# Darwin–Fowler mean occupations and their variance

When $M$ identical systems share a fixed total energy, the number $n_r$ of systems in level $r$ varies from one microstate to another. This page derives the mean and the variance of $n_r$ for large $M$. The number of microstates is written as a contour integral, the integral is expanded about its saddle point, and the results are evaluated for the vibrations of a model cluster of 13 sodium atoms.

## 1. Premises and conventions

**P1. Systems.** There are $M$ identical, distinguishable systems. Each has levels $r=0,1,2,\dots$ with distinct energies $E_r$ and finite degeneracies $w_r\ge 1$. There are at least two levels, and there may be infinitely many. The total energy is the sum of the energies of the systems.

**P2. Energy unit.** The level spacings are commensurate. Energies are measured from the lowest level in units of the largest common measure $\varepsilon$ of the spacings. Thus $E_0=0$, and the other $E_r$ are positive integers with greatest common divisor 1.

**P3. Isolation.** The total energy has the fixed integer value $K=MU$, where $U$ is the energy per system. All microstates of this energy are equally probable. Angle brackets denote the average over them.

**P4. Range of the energy.** The series

$$f(x)=\sum_r w_r x^{E_r}$$

has a radius of convergence $R>0$, which may be infinite. The energy $U$ lies strictly between 0 and the limit of $xf'(x)/f(x)$ as $x$ approaches $R$ from below.

**P5. Limit.** We let $M\to\infty$ through values for which $MU$ is an integer, keeping $U$, the spectrum and the level indices fixed. The constants implied by the symbol $O(\cdot)$ may depend on these fixed quantities.

## 2. Counting with a generating function

By P1 and P3, an allowed set of occupation numbers satisfies

$$\sum_r n_r=M,\qquad \sum_r n_rE_r=K. \tag{1}$$

There are $M!/\prod_r n_r!$ ways to assign the distinguishable systems to the levels, and each system in level $r$ can be in any of $w_r$ states. The set therefore comprises

$$W(\{n\})=M!\prod_r\frac{w_r^{\,n_r}}{n_r!}$$

microstates. The total number $\Omega_M(K)$ of microstates is the sum of $W$ over all sets that obey (1). This sum is finite, because no level with $E_r>K$ can be occupied.

The multinomial theorem gives

$$f(x)^M=\sum_{\sum_r n_r=M}W(\{n\})\,x^{\sum_r n_rE_r}.$$

The first condition of (1) is built into this sum, and the second selects one power of $x$. Writing $[x^K]$ for the coefficient of $x^K$, we have

$$\Omega_M(K)=[x^K]\,f(x)^M. \tag{2}$$

To obtain averages, regard the $w_r$ for a moment as independent variables. The form of $W$ implies

$$w_r\frac{\partial W}{\partial w_r}=n_rW,\qquad w_rw_s\frac{\partial^2W}{\partial w_r\,\partial w_s}=(n_rn_s-\delta_{rs}n_r)\,W,$$

where $\delta_{rs}$ is the Kronecker symbol. Apply these operations to (2), use $\partial f/\partial w_r=x^{E_r}$, and divide by $\Omega_M(K)$. The results are

$$\langle n_r\rangle=M\,w_r\,\frac{\Omega_{M-1}(K-E_r)}{\Omega_M(K)}, \tag{3}$$

$$\langle n_rn_s\rangle-\delta_{rs}\langle n_r\rangle=M(M-1)\,w_rw_s\,\frac{\Omega_{M-2}(K-E_r-E_s)}{\Omega_M(K)}. \tag{4}$$

A count $\Omega$ with a negative argument is zero. Equations (3) and (4) hold for every $M\ge2$ for which $\Omega_M(K)>0$.

## 3. Averages as contour integrals

By P4, $f$ is analytic for $|x|<R$. Cauchy's coefficient formula turns (2) into

$$\Omega_M(K)=\frac{1}{2\pi i}\oint\frac{f(x)^M}{x^{K+1}}\,dx, \tag{5}$$

taken anticlockwise round any circle about the origin with radius smaller than $R$. Define the functions

$$q_r(x)=\frac{w_rx^{E_r}}{f(x)}$$

and, for an amplitude $g(x)$, the contour average

$$\mathcal A[g]=\frac{\oint g(x)\,f(x)^M\,x^{-K-1}\,dx}{\oint f(x)^M\,x^{-K-1}\,dx}.$$

Each factor $q_r$ in the amplitude supplies a factor $w_r$, removes one power of $f$ and lowers $K$ by $E_r$. Equations (3) and (4) therefore read

$$\langle n_r\rangle=M\,\mathcal A[q_r],\qquad \langle n_rn_s\rangle-\delta_{rs}\langle n_r\rangle=M(M-1)\,\mathcal A[q_rq_s]. \tag{6}$$

Zeros of $f$ produce no poles in these integrands, since $f^M$ cancels the denominators. The problem is now to expand $\mathcal A[g]$ for large $M$.

## 4. The saddle point

### Existence and uniqueness

With $K=MU$, the integrand of (5) is $\exp\{M[\ln f(x)-U\ln x]\}$ times $dx/x$. Introduce the operator $D=x\,d/dx$ and the function

$$u(x)=D\ln f=\sum_r q_r(x)\,E_r.$$

The exponent is stationary where $u(x)=U$. For real $x$ between 0 and $R$, the $q_r$ are positive and sum to 1, so they form a probability distribution with mean energy $u$. Differentiating the definition of $q_r$ gives

$$Dq_r=q_r\,(E_r-u). \tag{7}$$

Together with $\sum_r q_r(E_r-u)=0$, this yields

$$Du=\sum_r q_r(E_r-u)^2,\qquad D^2u=\sum_r q_r(E_r-u)^3. \tag{8}$$

The first sum is positive because there are at least two distinct energies. Hence $u$ increases strictly from $u(0)=0$, and by P4 the equation

$$u(x_0)=U \tag{9}$$

has one and only one root with $0<x_0<R$. We define the dimensionless number $\beta$ and the probabilities $p_r$ by

$$x_0=e^{-\beta},\qquad p_r=q_r(x_0)=\frac{w_re^{-\beta E_r}}{f(x_0)}. \tag{10}$$

We also abbreviate

$$d_r=E_r-U,\qquad \sigma^2=\sum_r p_rd_r^2,\qquad \kappa_3=\sum_r p_rd_r^3.$$

Here $\sigma^2=\operatorname{var}(E)$ is the energy variance of a single system under the distribution $p_r$. The total energy has no variance, by P3.

Put $x=x_0e^t$, so that $D=d/dt$. By (8) and (9), the exponent per system, measured from its value at $x_0$, is

$$\psi(t)=\ln\frac{f(x_0e^t)}{f(x_0)}-Ut=\frac{\sigma^2t^2}{2}+\frac{\kappa_3t^3}{6}+O(t^4). \tag{11}$$

Its real part has a minimum at $t=0$ along the real direction and a maximum along the imaginary direction. Thus $x_0$ is a saddle point, and the circle $|x|=x_0$ crosses it in the direction of steepest descent.

### Why this saddle dominates

On that circle $t=i\theta$, and (5) becomes

$$\Omega_M(K)=\frac{f(x_0)^M}{x_0^K}\,\frac1{2\pi}\int_{-\pi}^{\pi}\varphi(\theta)^M\,d\theta,\qquad \varphi(\theta)=\sum_r p_re^{id_r\theta}. \tag{12}$$

Near $\theta=0$ we have $\varphi=e^{\psi(i\theta)}$. The triangle inequality gives $|\varphi|\le1$, with equality if and only if all terms have the same phase. Since $E_0=0$, equality requires $e^{iE_r\theta}=1$ for every $r$. By P2 and Bézout's identity, some finite integer combination of the $E_r$ equals 1. Equality therefore requires $e^{i\theta}=1$, which on the range of integration means $\theta=0$.

Choose a small fixed angle $\theta_c>0$. On the closed arcs $\theta_c\le|\theta|\le\pi$, the continuous function $|\varphi|$ has a maximum $\rho<1$. These arcs contribute $O(\rho^M)$ to the integral in (12). The integrands belonging to (6) have the moduli $p_r|\varphi|^{M-1}$ and $p_rp_s|\varphi|^{M-2}$, so the same estimate applies to them. The outer arcs thus contribute less than any power of $1/M$, and the expansion in $1/M$ is determined by the neighbourhood of $x_0$.

## 5. Expansion about the saddle

Since $f(x_0)>0$ and $x_0<R$, the exponent $\psi$ and the amplitudes in (6) are analytic near $t=0$. Write

$$g=g_0+g_1t+\tfrac12g_2t^2+\dots,$$

where $g_k$ is the value of $D^kg$ at $x_0$. Rescale the angle by setting $\theta=y/(\sigma\sqrt M)$. Then (11) gives

$$e^{M\psi}=e^{-y^2/2}\left[1-\frac{i\kappa_3y^3}{6\sigma^3\sqrt M}+O(M^{-1})\right], \tag{13}$$

and the amplitude becomes

$$g-g_0=\frac{ig_1y}{\sigma\sqrt M}-\frac{g_2y^2}{2\sigma^2M}+O(M^{-3/2}). \tag{14}$$

Two facts control the integration of these series.

1. **They may be integrated term by term.** Take $\theta_c$ so small that $|\psi-\sigma^2t^2/2|\le\sigma^2\theta^2/4$ for $|\theta|\le\theta_c$. The Taylor remainder at any order is then bounded by the next power of $M^{-1/2}$, times a polynomial in $|y|$, times $e^{-y^2/4}$. This bound is integrable. Extending the limits of the retained terms from $\pm\sigma\theta_c\sqrt M$ to $\pm\infty$ changes them by amounts that decay exponentially with $M$.
2. **Odd powers of $M^{-1/2}$ drop out.** Reversing the signs of both $y$ and $M^{-1/2}$ leaves $t$ and $M$ unchanged. The coefficient of an odd power of $M^{-1/2}$ is therefore odd in $y$ and integrates to zero.

The integrals needed are the Gaussian moments

$$\frac1{\sqrt{2\pi}}\int_{-\infty}^{\infty}y^ke^{-y^2/2}\,dy=1,\ 1,\ 3\qquad\text{for } k=0,\ 2,\ 4.$$

Inserting (13) in (12) gives the number of microstates,

$$\Omega_M(K)=\frac{f(x_0)^M\,x_0^{-MU}}{\sqrt{2\pi M\sigma^2}}\left[1+O(M^{-1})\right]. \tag{15}$$

In particular $\Omega_M(K)>0$ for large $M$, as (3) and (4) require.

For the contour average, use $\mathcal A[g]=g_0+\mathcal A[g-g_0]$. In the product of (13) and (14), the term of order $M^{-1/2}$ is odd in $y$. The term of order $1/M$ is

$$\frac{e^{-y^2/2}}{M}\left(\frac{\kappa_3g_1}{6\sigma^4}\,y^4-\frac{g_2}{2\sigma^2}\,y^2\right).$$

The denominator of $\mathcal A$ differs from its Gaussian value by a relative amount $O(M^{-1})$, which affects the ratio at order $M^{-2}$. The Gaussian moments then give

$$\mathcal A[g]=g_0+\frac1M\left(\frac{\kappa_3g_1}{2\sigma^4}-\frac{g_2}{2\sigma^2}\right)+O(M^{-2}). \tag{16}$$

## 6. Mean occupations

Take $g=q_r$. Equation (7) and its derivative, evaluated with (8) at $x_0$, give

$$g_0=p_r,\qquad g_1=p_rd_r,\qquad g_2=p_r(d_r^2-\sigma^2).$$

Substituting in (16) and (6), we find

$$\boxed{\frac{\langle n_r\rangle}{M}=p_r\left[1+\frac{c_r}{M}+O(M^{-2})\right],\qquad p_r=\frac{w_rx_0^{E_r}}{f(x_0)}} \tag{17}$$

with

$$c_r=\frac12-\frac{d_r^2}{2\sigma^2}+\frac{\kappa_3d_r}{2\sigma^4}. \tag{18}$$

The mean fraction of systems in level $r$ tends to the Boltzmann probability (10), with a relative correction of order $1/M$. The definitions of $\sigma^2$ and $\kappa_3$ imply $\sum_r p_rc_r=0$ and $\sum_r p_rc_rd_r=0$. The correction therefore moves systems between levels while preserving both constraints (1).

## 7. Variance of the occupations

By (6), the covariance $\langle n_rn_s\rangle-\langle n_r\rangle\langle n_s\rangle$ is

$$\operatorname{cov}(n_r,n_s)=M^2\bigl(\mathcal A[q_rq_s]-\mathcal A[q_r]\,\mathcal A[q_s]\bigr)+M\bigl(\delta_{rs}\,\mathcal A[q_r]-\mathcal A[q_rq_s]\bigr). \tag{19}$$

The first bracket vanishes at leading order, but it is multiplied by $M^2$. Its $1/M$ term thus contributes at the same order as the second bracket, so the correction in (16) has to be kept.

For two amplitudes $g$ and $h$, the product rule gives

$$(gh)_1=g_1h_0+g_0h_1,\qquad (gh)_2=g_2h_0+2g_1h_1+g_0h_2.$$

Insert these in (16) and subtract $\mathcal A[g]\,\mathcal A[h]$. All terms containing $\kappa_3$, $g_2$ or $h_2$ cancel, leaving

$$\mathcal A[gh]-\mathcal A[g]\,\mathcal A[h]=-\frac{g_1h_1}{M\sigma^2}+O(M^{-2}).$$

With $g_1=p_rd_r$ and $h_1=p_sd_s$, equation (19) becomes

$$\operatorname{cov}(n_r,n_s)=M\left[\delta_{rs}\,p_r-p_rp_s-\frac{p_rp_s\,d_rd_s}{\sigma^2}\right]+O(1).$$

Setting $s=r$ gives the variance:

$$\boxed{\operatorname{var}(n_r)=M\,p_r\left[1-p_r-\frac{p_r\,(E_r-U)^2}{\operatorname{var}(E)}\right]+O(1)} \tag{20}$$

### Sign and size of the leading term

If each system chose its level independently with probabilities $p_r$, then $n_r$ would be binomial, with variance $Mp_r(1-p_r)$. The last term in the bracket of (20) is thus the reduction caused by fixing the total energy. It vanishes for a level with $E_r=U$.

Call the leading term of (20) $Mv_r$. To find its sign, consider one system distributed according to (10), with energy $E$. Let $\chi_r$ equal 1 when the system is in level $r$ and 0 otherwise. This variable has mean $p_r$, variance $p_r(1-p_r)$ and covariance $p_rd_r$ with $E$. Expanding the square shows that the variable

$$\xi_r=\chi_r-p_r-\frac{p_rd_r}{\sigma^2}\,(E-U)$$

has the mean square $p_r(1-p_r)-p_r^2d_r^2/\sigma^2=v_r$. Hence $v_r\ge0$, and $v_r=0$ requires $\chi_r$ to be a linear function of $E$ plus a constant. There are two cases.

- **Two levels.** Such a function fits any two values, so $v_r=0$. The two constraints (1) fix both occupations, and the variance is zero for every $M$.
- **Three or more levels.** The function would have to vanish at two distinct energies and equal 1 at a third, which is impossible. Thus $v_r>0$, and the $O(1)$ term in (20) is a relative correction of order $1/M$.

In the second case the relative spread $\sqrt{\operatorname{var}(n_r)}/\langle n_r\rangle$ falls as $M^{-1/2}$. In both cases (17), (20) and Chebyshev's inequality show that $n_r/M$ converges to $p_r$ in probability.

## 8. Entropy, temperature and the variational principle

The logarithm of (15) is

$$\ln\Omega_M=MS_1-\tfrac12\ln(2\pi M\sigma^2)+O(M^{-1}),\qquad S_1=\ln f(x_0)-U\ln x_0. \tag{21}$$

With Boltzmann's definition $S=k_B\ln\Omega_M$, the limiting entropy per system is $k_BS_1$. By (9), the expression for $S_1$ is stationary with respect to $x_0$. The dependence of $x_0$ on $U$ therefore drops out of the derivative, and $dS_1/dU=-\ln x_0=\beta$. We define the temperature from this limiting entropy and the energy $U\varepsilon$ per system:

$$\frac1T=\frac{k_B}{\varepsilon}\frac{dS_1}{dU},\qquad\text{so that}\qquad \beta=\frac{\varepsilon}{k_BT}. \tag{22}$$

Now let $P_r$ be any probability distribution over the levels with mean energy $U$. Equation (10) gives $\ln(p_r/w_r)=-\beta E_r-\ln f(x_0)$, whose average over $P_r$ is $-S_1$. It follows that

$$-\sum_r P_r\ln\frac{P_r}{w_r}=S_1-\sum_r P_r\ln\frac{P_r}{p_r}.$$

By Gibbs' inequality the last sum is non-negative, and it vanishes if and only if $P_r=p_r$ for all $r$. The limiting mean occupations thus form the distribution that maximises the entropy at the given mean energy, and the maximum is $S_1$.

## 9. Illustration: an isolated cluster of 13 sodium atoms

### Model

A nonlinear cluster of 13 atoms has $3\times13-6=33$ vibrational modes. We take the cluster to be isolated, at rest and not rotating. We assume that all modes are harmonic with one frequency $\omega$, with an assumed quantum $\varepsilon=\hbar\omega$ of 10 meV. We also assume that energy is exchanged between the modes so that P3 holds, and that the coupling adds nothing to the energy. The numbers below are those of this model.

The systems are the $M=33$ modes, which are distinguishable by their labels. Level $r$ of a mode holds $r$ quanta, so $E_r=r$ and $w_r=1$, and $n_r$ is the number of modes holding $r$ quanta. Let the cluster contain $K$ = 66 quanta. Its energy above the zero-point level is then 0.66 eV, and $U$ = 2.

### Saddle point

The generating function is $f=1/(1-x)$, with $R=1$. The function $u=x/(1-x)$ grows without bound as $x\to1$, so P4 holds for every $U>0$. Since $Du=u(1+u)$, equations (8) to (10) give

$$x_0=\frac{U}{1+U},\qquad p_r=\frac{U^r}{(1+U)^{r+1}},\qquad \sigma^2=U(1+U),\qquad \kappa_3=U(1+U)(1+2U).$$

The values are $x_0$ = 0.667, $\sigma^2$ = 6 and $\kappa_3$ = 30. Hence $\beta$ = 0.405, and (22) gives a temperature of 286 K.

### Comparison with direct counting

The binomial series for $(1-x)^{-M}$ gives the coefficient (2) in closed form:

$$\Omega_M(K)=\binom{K+M-1}{M-1}. \tag{23}$$

For the cluster this yields $\ln\Omega_M$ = 59.449, while (21) without its remainder gives 59.452. Inserting (23) in (3) and (4) gives the means and variances without any expansion. These are the columns marked "counted".

| $r$ | $Mp_r$ | $p_r(M+c_r)$ | $\langle n_r\rangle$, counted | $Mv_r$ | $\operatorname{var}(n_r)$, counted | $Mp_r(1-p_r)$ |
|---|---|---|---|---|---|---|
| 0 | 11.000 | 10.778 | 10.776 | 4.889 | 4.863 | 7.333 |
| 1 | 7.333 | 7.333 | 7.332 | 5.432 | 5.414 | 5.704 |
| 2 | 4.889 | 4.963 | 4.964 | 4.165 | 4.229 | 4.165 |
| 3 | 3.259 | 3.342 | 3.344 | 2.884 | 2.960 | 2.937 |
| 4 | 2.173 | 2.239 | 2.241 | 1.934 | 1.991 | 2.030 |

Over these five levels, the largest relative deviation of $Mp_r$ from the counted mean is 3.1 %. Including the correction (18) lowers it to 0.12 %. The largest relative deviation of $Mv_r$ from the counted variance is 2.8 %. For $r=2$ we have $E_r=U$, so $Mv_r$ coincides with the binomial variance in the last column.

For the number $n_0$ of unexcited modes, the counted results reduce to

$$\langle n_0\rangle=\frac{M(M-1)}{K+M-1},\qquad \operatorname{var}(n_0)=\frac{M(M-1)\,K(K-1)}{(K+M-1)^2\,(K+M-2)}.$$

Putting $K=MU$ and expanding in $1/M$ gives

$$\langle n_0\rangle=\frac{M}{1+U}\left[1-\frac{U}{M(1+U)}+O(M^{-2})\right],$$

$$\operatorname{var}(n_0)=\frac{MU^2}{(1+U)^3}\left[1-\frac{(U-1)^2}{MU(1+U)}+O(M^{-2})\right].$$

The first expansion reproduces (17) and (18). The second reproduces (20) and displays its relative correction of order $1/M$.

Independent modes with the same probabilities $p_r$ would have $\operatorname{var}(n_0)=MU/(1+U)^2$. At leading order, fixing the energy multiplies this variance by $U/(1+U)$, which here equals 0.667; direct counting for the 33 modes gives a factor of 0.663. The isolated model cluster has on average 10.8 unexcited modes, with a standard deviation of 2.21, against 2.71 for independent modes.

The variance of $n_0$ is plotted against the energy per mode $U$ for $M$ = 33 modes, with the model cluster marked at $U$ = 2. The leading term of (20) stays close to the counted result, and both lie below the variance for independent modes. The relative reduction caused by fixing the energy is strongest at small $U$ and fades as the factor $U/(1+U)$ approaches 1.

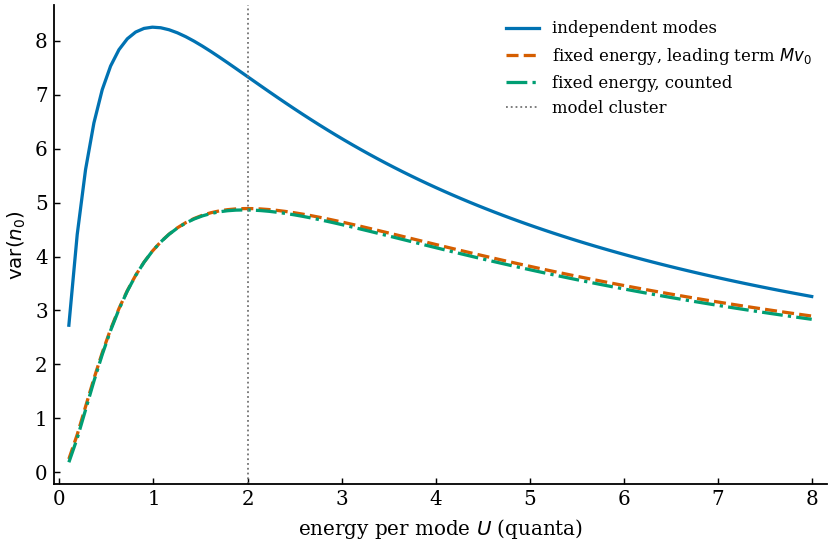

